## Equal sputtering and the memory of an antimony-loaded beam stop

A graphite beam stop has taken up Sb in an earlier run and is now struck by P⁺. Sputtered Sb can reach the wafer. The decay law for this memory rests on the assumption that every atom in the struck layer is equally likely to be sputtered. This section drops that assumption and keeps the others.

### The balance

Let $F$ be the number of P⁺ ions per unit area that have struck the stop, counted from the start of the P⁺ run. The premises are:

- The struck layer is well mixed and has a fixed areal atom density $N_w$. A fraction $c$ of its atoms is Sb, with $c=c_0$ at $F=0$.
- Each ion stays in the layer and sputters $Y$ atoms in total, with $Y\ge 1$ constant. Clean graphite from below supplies the missing $Y-1$ atoms.
- Sputtered Sb does not return to the stop. A constant fraction $g$ of it lands on the wafer and stays there.

Since neither the beam nor the graphite below brings in Sb, sputtering alone changes the Sb content:

$$N_w\frac{dc}{dF}=-Y\,p(c),$$

where $p(c)$ is the Sb fraction among the sputtered atoms. **The assumption of equal sputtering enters here, as $p(c)=c$.** With the scaled fluence $x=YF/N_w$ it gives

$$c^{(0)}=c_0e^{-x}.$$

For a struck area $A_a$ and a wafer area $A_w$, the mean wafer dose collected from $F=0$ onward is

$$D(F)=g\frac{A_a}{A_w}\int_0^F Y\,p\,dF'=g\frac{A_a}{A_w}N_w\,[c_0-c(F)]\le gN_wc_0\frac{A_a}{A_w}.$$

The middle step uses the balance and not the form of $p$. The bound on the total dose therefore survives when equal sputtering is dropped. What changes is how fast the Sb leaves, and hence how much remains after a conditioning run without a wafer.

### Unequal sputtering

Let an Sb atom in the layer be $s$ times as likely to be sputtered as any other atom, with C and P sharing the same likelihood. Weighting the two groups accordingly gives

$$p(c)=\frac{sc}{sc+(1-c)}=\frac{(1+\delta)c}{1+\delta c},\qquad \delta=s-1 .$$

To first order in $\delta$, $p=c+\delta c(1-c)$, so that

$$\frac{dc}{dx}=-c-\delta c(1-c).$$

Insert $c=c^{(0)}(1+\delta u)$ with $u(0)=0$. The terms of first order leave $du/dx=-(1-c^{(0)})$, and integration gives $u=-B$ with

$$B(x)=x-c_0\left(1-e^{-x}\right).$$

The first correction is therefore

$$\boxed{c\simeq c_0e^{-x}\left[1-\delta B(x)\right]}$$

Because $1-e^{-x}\le x$ and $c_0\le 1$, $B$ is never negative. Sb that is harder to sputter than its surroundings ($\delta<0$) thus stays longer. For a layer that starts as pure Sb, $c_0=1$ and $B$ begins as $x^2/2$: at first there is no other species to compete with, so the preference has no effect.

### The correction accumulates

The full equation separates:

$$\left(\frac1c+\delta\right)dc=-(1+\delta)\,dx .$$

Integration from $c_0$ to $c$ gives

$$\ln\frac{c}{c_0}=-(1+\delta)x+\delta(c_0-c).$$

In terms of the principal branch $W$ of the Lambert function, defined by $We^W=z$, this reads for $\delta\neq0$

$$c=\frac1\delta\,W\!\left(\delta c_0\,e^{\delta c_0-(1+\delta)x}\right).$$

The principal branch applies because $s>0$ and $c\le1$ imply $\delta c>-1$.

The logarithmic form also shows how to improve the boxed result. Put the first correction in the exponent, $c_1=c_0e^{-x-\delta B}$. Subtracting the logarithms gives

$$\ln\frac{c}{c_1}=\delta\left(c^{(0)}-c\right).$$

Both fractions on the right lie between 0 and $c_0$, so the error of $\ln c_1$ is at most $|\delta|c_0$ at any fluence. The linear form has no such bound, since it replaces $e^{-\delta B}$ by $1-\delta B$ while $B$ grows with $x$. It requires $|\delta|B\ll1$, which is stricter than $|\delta|\ll1$ once $x$ exceeds one by a wide margin.

### Size for Sb on graphite

The AB-stacked graphite cell contains two layers with two atoms each. Its atom density is

$$n=\frac{4}{(\sqrt3/2)\,a^2c_{\rm g}},$$

where $a$ and $c_{\rm g}$ are the lattice constants. The compiled values $a=$ 2.461 Å (Wikipedia, 300 K) and $c_{\rm g}=$ 6.7076 Å (Lebedeva 2016, 297 K) give $n=$ 1.14 × 10²³ cm⁻³. The model layer is assigned this density and an assumed mixing depth of 10 nm, hence $N_w=$ 1.14 × 10¹⁷ cm⁻².

The other assumed parameters are a total yield $Y=$ 2, an initial Sb fraction $c_0=$ 0.05, a relative sputtering likelihood $s=$ 0.9 and a transfer fraction $g=$ 0.001. The struck area is 10 cm², and the wafer is a disc of diameter 300 mm. All results below belong to this model.

Before the wafer is loaded, the stop receives a conditioning fluence of 2 × 10¹⁷ cm⁻². Then $x=$ 3.52, $B=$ 3.47 and $-\delta B=$ 0.347. The wafer is exposed only to Sb sputtered after conditioning, so its mean dose is at most $gN_wc\,A_a/A_w$, with $c$ taken at the end of conditioning.

| Treatment | Remaining Sb fraction | Bound on later wafer dose (cm⁻²) |
|---|---:|---:|
| Equal sputtering, $c^{(0)}$ | 0.00148 | 2.38 × 10⁹ |
| First correction, linear | 0.00200 | 3.21 × 10⁹ |
| First correction in the exponent, $c_1$ | 0.00210 | 3.37 × 10⁹ |
| Full solution | 0.00210 | 3.37 × 10⁹ |

The first correction raises the remaining Sb by 34.7 %, and the full solution raises it by 41.5 %. A change of 10 % in the sputtering likelihood is thus amplified, because it acts throughout the decay. Without conditioning, the bound is 8.04 × 10¹⁰ cm⁻² for either value of $s$.

The full solution and the linear first correction are compared through the ratio $c/c^{(0)}$ of the remaining Sb to its value for equal sputtering, plotted against the conditioning fluence with $s=$ 0.9, $c_0=$ 0.05, $Y=$ 2 and the mixing depth of 10 nm held fixed. Both curves leave 1 together, but the full solution bends upward while the linear form rises almost in a straight line and falls increasingly short of it.

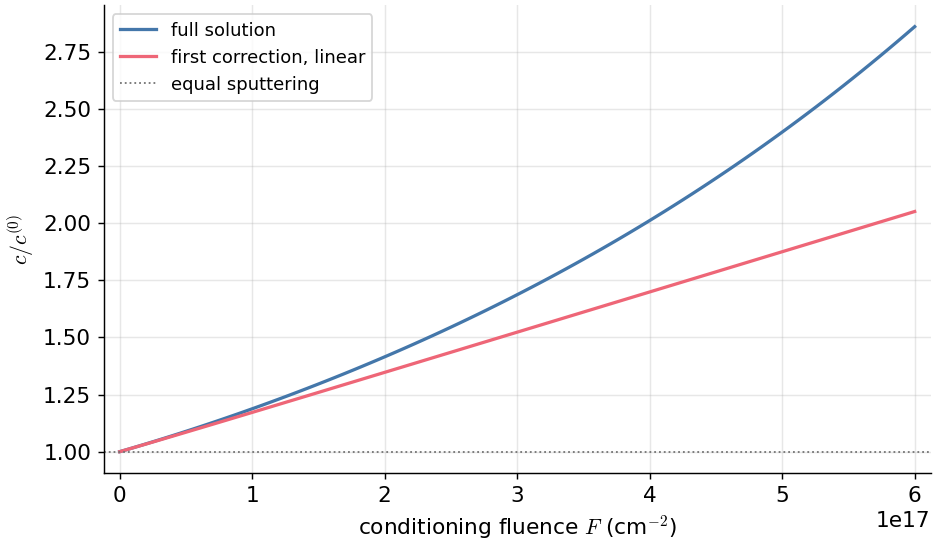

The same effect can be stated as extra conditioning. Solving the logarithmic form for the fluence that brings the layer to a target fraction $c_t$ gives

$$F_t=\frac{N_w}{Y}\,\frac{\ln(c_0/c_t)+\delta(c_0-c_t)}{1+\delta}.$$

For $c_t=$ 10⁻⁴, equal sputtering requires 3.53 × 10¹⁷ cm⁻², while the assumed preference requires 3.92 × 10¹⁷ cm⁻², an increase of 11.0 %. In this model, a conditioning recipe based on equal sputtering stops too early, although its bound on the total Sb released from the initial layer remains correct.